The totally symmetric ground state of a two-site molecule

The general statement

Let H be a spin-free Hamiltonian of N electrons that commutes with every permutation of their spatial coordinates. Its unrestricted ground state is the lowest eigenfunction among all spatial functions, with no symmetry imposed. Take first a finite set of configurations x, on which H is a real symmetric matrix, and make two premises: the off-diagonal elements obey H(x,y) ≤ 0, and any two configurations are joined by a chain of nonzero elements.

Since H is real, its eigenvectors can be chosen real. Let ψ be a normalised ground state and put φ(x) = |ψ(x)|. Then

⟨ψ|H|ψ⟩ − ⟨φ|H|φ⟩ = Σ H(x,y)[ψ(x)ψ(y) − φ(x)φ(y)] ≥ 0,   (1)

where the sum runs over x ≠ y and no term is negative. Because ψ minimises the energy, equality holds and φ is a ground state too. If φ vanished at some x, the eigenvalue equation there would force it to vanish at every linked configuration, and hence everywhere. So ψ has no zero, and equality in (1) requires it to have one sign throughout. Two such functions cannot be orthogonal, so the level is nondegenerate.

A permutation therefore turns ψ into a multiple of itself. It preserves both norm and sign, so the multiple is 1. The ground state belongs to the totally symmetric representation [N] of the symmetric group.

The Perron–Frobenius theorem for Schrödinger operators gives the same conclusion for kinetic energy plus Coulomb potentials, without magnetic field, provided the bottom of the spectrum is an eigenvalue. For H₂ with clamped nuclei, Zhislin's theorem supplies this condition at every bond length R.

By the Pauli principle, a symmetric spatial function needs a totally antisymmetric spin function. For N = 2 this is the singlet. For N > 2 there is none, because in every product of spin states at least two electrons have the same spin projection. The unrestricted ground level is then forbidden, and every physical level lies above it.

The model

Give each proton one real orbital, a or b, and take the two orthonormal. An electron hops between them with matrix element −t, where t > 0. A pair of electrons costs energy U on the same site and V on different sites, with D = U − V ≥ 0. At given N and R, the site energies, the proton repulsion and the term N(N − 1)V/2 form a constant, which we take as the zero of energy.

The electrons keep their labels: |ab⟩ has electron 1 on a and electron 2 on b. Let Xᵢ move electron i to the other site, and let sᵢ be +1 on a and −1 on b. Then

H = −t Σᵢ Xᵢ + (D/2) Σ (1 + sᵢsⱼ),   (2)

with the second sum over pairs i < j. The configurations are the corners of an N-dimensional cube, and each edge carries the element −t. Both premises hold.

Two electrons

The antisymmetric function (|ab⟩ − |ba⟩)/√2, of type [1,1], has energy 0, because its hopping amplitudes cancel. It is the spatial part of the triplet. The other three functions are symmetric and belong to singlets. Of these, (|aa⟩ − |bb⟩)/√2 has energy D. The covalent function (|ab⟩ + |ba⟩)/√2 and the ionic function (|aa⟩ + |bb⟩)/√2 have diagonal elements 0 and D and are coupled by −2t. Their energies solve E(E − D) = 4t², and the lower root is

E₂ = [D − √(D² + 16t²)]/2.   (3)

The eigenvalue equation at the corner ab reads −2tψ(aa) = E₂ψ(ab). The eigenvector is thus proportional to |ab⟩ + |ba⟩ + r(|aa⟩ + |bb⟩), with

r = 4t/[D + √(D² + 16t²)].   (4)

All four amplitudes are positive. The triplet lies above this singlet by

G₂ = −E₂ = 8t²/[D + √(D² + 16t²)],   (5)

which is positive for every t > 0, however large the repulsion.

Three electrons

A third electron on the same two sites gives the smallest case with a forbidden level. Besides |aaa⟩ and |bbb⟩, with diagonal energy 3D, there are six configurations with diagonal energy D. Write Aₖ for the one with electron k alone on b, and Bₖ for the one with electron k alone on a. Hopping acts as

(X₁ + X₂ + X₃)Aₖ = |aaa⟩ + (B₁ + B₂ + B₃) − Bₖ,   (6)

and likewise with the sites interchanged.

The four functions of type [3] are (|aaa⟩ ± |bbb⟩)/√2 and Σₖ(Aₖ ± Bₖ)/√6. For each sign, (6) gives a 2 × 2 block with diagonal elements 3D and D ∓ 2t and coupling −√3 t. The even block has the eigenvalues 2D − t ± √[(D + t)² + 3t²], and the odd block has 2D + t ± √[(D − t)² + 3t²]. The lowest of the four is

E₃ = 2D − t − √[(D + t)² + 3t²].   (7)

Its eigenvector has equal amplitudes on the six configurations Aₖ and Bₖ. The eigenvalue equation at the corner aaa gives

ψ(aaa)/ψ(aab) = 3t/(3D − E₃) > 0,   (8)

so this function too is nodeless.

The remaining four functions are Σₖ cₖ(Aₖ ∓ Bₖ) with c₁ + c₂ + c₃ = 0. By (6) their energies are D ∓ t. At each energy the coefficients span a plane, which carries the two-dimensional representation [2,1]. The spin functions with S = 1/2 also carry [2,1], and the product [2,1] ⊗ [2,1] contains the antisymmetric representation once. Each of the two levels therefore yields one physical spin doublet. These four states exhaust the ways of placing three electrons in four spin orbitals.

The physical ground energy is D − t. It exceeds the forbidden level E₃ by

G₃ = √[(D + t)² + 3t²] − D > t.   (9)

Dependence on bond length

Assume the model forms

t = t₀ exp(−R/λ),   V = U/√(1 + R²/ℓ²),   ℓ = e²/(4πε₀U),

with the assumed parameters t₀ = 12 eV, λ = 0.8 Å and U = 15 eV. Then ℓ = 0.960 Å, V tends to the Coulomb repulsion of two point charges at large R, and t and D are positive at every finite R > 0. Equations (4), (5) and (9) give the following values for the model.

R (Å) | t (eV) | D (eV) | r | G₂ (eV) | G₃ (eV)
0.75 | 4.70 | 3.18 | 0.845 | 7.94 | 8.15
1.5 | 1.84 | 6.91 | 0.433 | 1.59 | 2.40
3 | 0.282 | 10.4 | 0.0540 | 0.0305 | 0.293
5 | 0.0232 | 12.2 | 0.00381 | 1.76 × 10⁻⁴ | 0.0232

At R = 1.5 Å, for example, the forbidden three-electron level lies at 2.67 eV and the lowest doublet at 5.07 eV.

For t ≪ D, expansion of (5) and (9) gives G₂ ≈ 4t²/D and G₃ ≈ t; both hold within one percent in the last row. The powers differ because |ab⟩ reaches |ba⟩ in two hops, through a configuration higher by D, whereas the six lowest three-electron configurations are linked by single hops.

The two gaps nearly coincide at short bond lengths and then part, as the logarithmic plot of G₂ and G₃ against R shows for t₀ = 12 eV, λ = 0.8 Å and U = 15 eV. As the bond stretches, G₃ approaches t from above and G₂ approaches 4t²/D from below, so that G₂ ends up falling about twice as steeply as G₃.

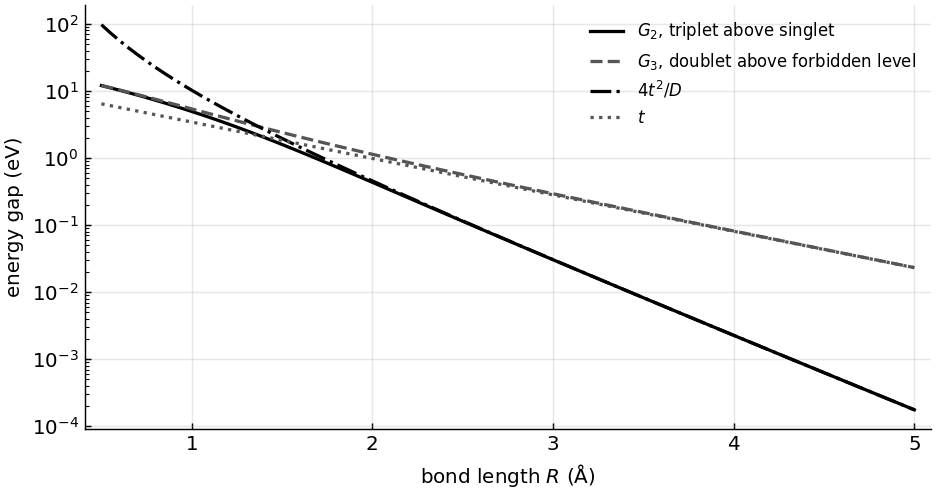

Comparison with the general statement

For both electron numbers the lowest level is nodeless, nondegenerate and of type [N]. For two electrons it is the physical singlet at every finite bond length, as the continuum theorem requires of H₂. For three it is excluded.

At D = 0 the exclusion is a matter of orbital occupation. The forbidden state has three electrons in the bonding orbital, with energy −3t. The physical state has one of them in the antibonding orbital, with total energy −t. The same count applies to three electrons around a nucleus of large charge Z. Scaling lengths by 1/Z shows that the repulsion is of relative order 1/Z, so at leading order the electrons occupy orbitals of energy −Z²/(2n²) hartree. The forbidden 1s³ level lies at −3Z²/2 hartree, below the physical level at −Z² − Z²/8 = −9Z²/8 hartree.

The model also shows the role of each premise. At t = 0, the limit of infinite R, the cube falls apart into unlinked corners, and singlet and triplet become degenerate. To break the sign premise instead, add to the two-electron Hamiltonian a term KX₁X₂ with K > 0, which puts positive elements between |ab⟩ and |ba⟩ and between |aa⟩ and |bb⟩. The eigenvectors are unchanged, but the lowest singlet moves to E₂ + K and the triplet to −K. The triplet is the lower of the two when K > G₂/2, which at R = 3 Å means K > 15.2 meV. This Hamiltonian is still real, spin-free and permutation-invariant, so in a finite basis those three properties do not suffice for a symmetric ground state. A two-orbital model of H₂ with K > G₂/2 reverses the order of levels that the theorem establishes for the full Coulomb Hamiltonian.